**Rise of the remelting temperature while a bonded joint homogenises**

A thin layer of solute with M atoms per unit area has dissolved into a thick parent metal that lies on both sides of it. During further ageing the solute spreads, its concentration at the joint centre falls, and the temperature at which the centre begins to melt rises towards the melting point T_p of the parent. For a solidus of constant slope and a constant diffusivity D the leading form of this rise is

T_r(t) = T_p − m M / √(4πDt).

The derivation below also gives two-sided bounds on the difference between this form and the remelting temperature of a layer of finite initial width.

**Premises and conventions**

1. The joint is planar. The coordinate x is normal to it, with x = 0 at the centre, and all quantities depend on x and on the time t. The parent extends without limit on both sides; a parent of finite thickness is treated later.

2. The clock starts, t = 0, when all solute is in solid solution and no liquid or compound remains. The number of solute atoms per volume is then c(x,0) = f(x). This profile is non-negative, even in x, non-increasing with |x|, and zero for |x| > b. Its integral over all x is M, so M counts the solute on both sides together.

3. At the ageing temperature T_a the solute obeys Fick's law with constant D, and the volume per atom does not depend on composition.

4. For 0 ≤ c ≤ f(0) the metal is a single solid solution from T_a up to its solidus, and the solidus is T_s(c) = T_p − m c with m > 0. The ageing temperature satisfies T_a < T_s(f(0)).

5. In the remelting test the joint has a uniform temperature and is heated so fast that the profile stays as ageing left it. A plane begins to melt when the temperature reaches the solidus of its local composition. T_r(t) denotes the temperature at which the centre plane begins to melt after ageing for a time t.

**Step 1: the diffusion profile**

Conservation of solute and Fick's law, with flux −D ∂c/∂x, give

∂c/∂t = D ∂²c/∂x².

Define the Fourier transform ĉ(k,t) = ∫ c(x,t) e^(−ikx) dx, where integrals without limits run from −∞ to ∞. The concentration and its gradient vanish far from the joint, so two integrations by parts turn ∂²c/∂x² into −k²ĉ. Each component therefore obeys

∂ĉ/∂t = −D k² ĉ, with the solution ĉ(k,t) = f̂(k) exp(−Dk²t).

A product of transforms belongs to a convolution, hence

c(x,t) = ∫ f(ξ) G(x − ξ, t) dξ,  (1)

where G is the inverse transform of exp(−Dk²t). The odd part of e^(ikx) integrates to zero, which leaves

G(x,t) = (1/2π) ∫ exp(−Dtk²) cos(kx) dk.

To evaluate this integral, differentiate with respect to x:

∂G/∂x = −(1/2π) ∫ k exp(−Dtk²) sin(kx) dk.

Since k exp(−Dtk²) is the k-derivative of −exp(−Dtk²)/(2Dt), an integration by parts gives

∂G/∂x = −[x/(2Dt)] G.

The solution is G(x,t) = G(0,t) exp[−x²/(4Dt)]. The prefactor is a Gaussian integral:

G(0,t) = (1/2π) √(π/(Dt)) = 1/√(4πDt).

Therefore

G(x,t) = exp[−x²/(4Dt)] / √(4πDt).  (2)

The integral of G over x equals 1. Two consequences follow from (1). The total solute stays equal to M. Further, c(x,t) is a weighted mean of values of f, so c(x,t) ≤ f(0) at all later times. The joint thus stays within the composition range of premise 4, and it stays solid during ageing.

**Step 2: the centre is the first plane to melt**

The solidus falls with concentration, so the first plane to melt is the one with the highest c. It has to be shown that this plane is x = 0.

An even profile that does not increase with |x| can be built from centred slabs:

f(x) = ∫ from 0 to f(0) of θ_λ(x) dλ,

where θ_λ(x) = 1 if f(x) > λ and 0 otherwise. The set on which f(x) > λ is an interval centred on x = 0, with some half-width a that depends on λ. Equation (1) is linear, so it suffices to follow one slab of unit height and half-width a. At time t it has become

p_a(x,t) = ∫ from −a to a of G(x − ξ, t) dξ.

Its slope is the difference of the kernel at the two ends:

∂p_a/∂x = G(x + a, t) − G(x − a, t).

For x > 0 and a > 0 we have |x + a| > |x − a|, and G decreases with the magnitude of its argument. The slope is therefore negative for x > 0. By symmetry it is positive for x < 0. Every slab has its maximum at x = 0, and so has their sum c(x,t). In the unlimited parent no plane melts before the centre does.

**Step 3: the concentration at the centre**

Setting x = 0 in (1) and inserting (2) gives

c(0,t) = [1/√(4πDt)] ∫ f(ξ) exp[−ξ²/(4Dt)] dξ.  (3)

For u ≥ 0 the exponential satisfies 1 − u ≤ e^(−u) ≤ 1. The upper inequality holds because e^(−u) decreases from 1. The lower one holds because e^(−u) is convex and 1 − u is its tangent at u = 0. Put u = ξ²/(4Dt), multiply by f(ξ) ≥ 0 and integrate. With the mean square width of the initial profile,

s² = (1/M) ∫ ξ² f(ξ) dξ,

the result is

[M/√(4πDt)] [1 − s²/(4Dt)] ≤ c(0,t) ≤ M/√(4πDt).  (4)

As t grows, s²/(4Dt) tends to zero, and the ratio of c(0,t) to M/√(4πDt) tends to 1. The layer counts as thin when s² ≪ 4Dt. The shape of the initial profile then drops out to leading order, and M is the one property of the layer that remains.

**Step 4: the remelting temperature**

By premises 4 and 5 the centre begins to melt at T_r(t) = T_p − m c(0,t). Replacing c(0,t) by its leading form yields

T_r(t) = T_p − m M / √(4πDt), for s² ≪ 4Dt.  (5)

Multiplying (4) by −m reverses the inequalities. The remelting temperature of a layer of finite initial width therefore lies in the interval

T_p − mM/√(4πDt) ≤ T_r(t) ≤ T_p − [mM/√(4πDt)] [1 − s²/(4Dt)].  (6)

Formula (5) is the lower end of this interval. In the unlimited parent it does not overstate the remelting temperature.

**Step 5: rate of rise and time to a target**

Write Δ(t) = mM/√(4πDt) for the depression given by (5). Because Δ varies as t^(−1/2),

dT_r/dt = Δ(t)/(2t).  (7)

The rise slows for two reasons: the remaining depression shrinks, and the elapsed time in the denominator grows. Solving Δ(t*) = Δ* for the time gives

t* = [1/(4πD)] (mM/Δ*)².  (8)

Halving the allowed depression multiplies the ageing time by 4. Doubling the amount of solute does the same. Since the left inequality of (6) holds at all t > 0, a joint in the unlimited parent that has aged for t* has a depression no larger than Δ*.

**Step 6: a parent of finite thickness**

Let the parent end at x = ±L, with b ≤ L, and let no solute pass through these outer faces. Repeat the initial profile along the whole line with period 2L:

F(x) = Σ f(x − 2jL), summed over all integers j.

This extended profile is even about x = 0 and about x = ±L. Diffusion on the unlimited line preserves these symmetries, so the gradient vanishes at x = ±L. The solution that starts from F therefore solves the problem of the finite parent. At the centre it equals

c_L(0,t) = Σ c(2jL, t), summed over all integers j,

where c is the solution (1) for the unlimited parent. The term j = 0 is the former result, and the others are the solute turned back by the outer faces.

For j ≥ 1 the solute that contributes to c(2jL,t) started at ξ ≤ b ≤ L. Its distance from the plane 2jL is at least (2j − 1)L, which is at least jL. Hence

c(2jL,t) ≤ [M/√(4πDt)] exp[−j²L²/(4Dt)] ≤ [M/√(4πDt)] q^j, with q = exp[−L²/(4Dt)],

where the last step uses j² ≥ j. Terms with j < 0 have the same bound by symmetry. Summing both geometric series gives

0 ≤ c_L(0,t) − c(0,t) ≤ [M/√(4πDt)] · 2q/(1 − q).  (9)

The parent counts as thick when q ≪ 1, that is, when L² is several times 4Dt. The finite thickness lowers the remelting temperature of the centre by at most 2qΔ/(1 − q).

**Slope per atomic fraction**

Let n be the number of atoms per volume, which premise 3 makes independent of composition, and let X = c/n be the atomic fraction of solute. If the solidus is written T_s = T_p − βX, then m = β/n. With the length w = M/n the depression becomes

Δ(t) = β w/√(4πDt).  (10)

The ratio w/√(4πDt) is the atomic fraction at the centre in the thin-layer form.

**Numerical illustration: tin dissolved in thick silver, aged at 500 °C**

The joint is represented by a model solution with assumed parameters, and the results are those of the model. The ageing temperature is 773.15 K. The solute amount is set to M = 4.0 × 10²² m⁻², and the parent extends L = 100 µm to each side. The assumed parameters are:

- parent melting point T_p = 1230 K
- solidus slope β = 2000 K per unit atomic fraction
- atomic density n = 6.0 × 10²⁸ m⁻³
- diffusivity at the ageing temperature D = 2.0 × 10⁻¹⁶ m²/s
- initial profile: a uniform slab with atomic fraction X_i = 0.08

The solute length is w = M/n = 0.667 µm. A slab of half-width b contains M = 2b n X_i, so b = w/(2X_i) = 4.17 µm. Its mean square width is s² = b²/3 = 5.79 µm². The solidus of the slab at the start is T_p − βX_i = 1070 K, which lies above the ageing temperature as premise 4 requires.

After 100 h of ageing the diffusion length in (10) is √(4πDt) = 30.1 µm. The atomic fraction at the centre is w/√(4πDt) = 0.0222, and the depression is

Δ = βw/√(4πDt) = 44.3 K.

The remelting temperature from (5) is therefore

T_r = 1185.7 K, or 912.5 °C.

For the slab, the integral in (3) can be carried out with the substitution ξ = v√(4Dt). It gives c(0,t) = nX_i erf[b/√(4Dt)], and hence

T_r = T_p − βX_i erf[b/√(4Dt)].

The table compares this slab value with formula (5). The last column is the width Δs²/(4Dt) of the interval (6).

| Ageing time (h) | T_r from (5) (K) | T_r of the slab (K) | Width of (6) (K) |
|---|---|---|---|
| 25 | 1141.35 | 1147.98 | 7.13 |
| 100 | 1185.67 | 1186.55 | 0.89 |
| 400 | 1207.84 | 1207.95 | 0.11 |

In each row the slab value lies above formula (5) by less than the width of the interval. The table refers to the unlimited parent. At the longest time, bound (9) limits the further lowering by the outer faces to 0.0075 K.

The slab curve runs between the two ends of interval (6), which lie far apart at short ageing times and close up as ageing proceeds. The remelting temperature is plotted against ageing time for the unlimited parent, with the solute length w = 0.667 µm, the initial atomic fraction X_i = 0.08 and the diffusivity D = 2.0 × 10⁻¹⁶ m²/s held fixed. All three curves rise towards the parent melting point T_p at long times, and formula (5) is the lowest of them throughout.

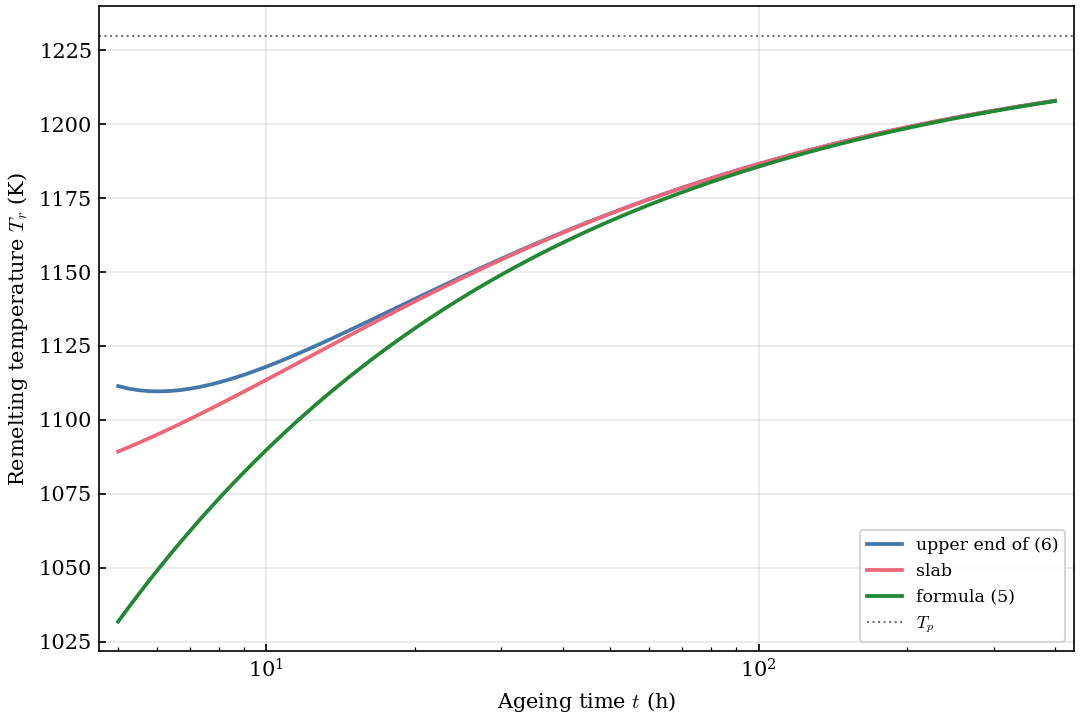

For an allowed depression of 30 K, equation (8) gives an ageing time of t* = 218 h in this model.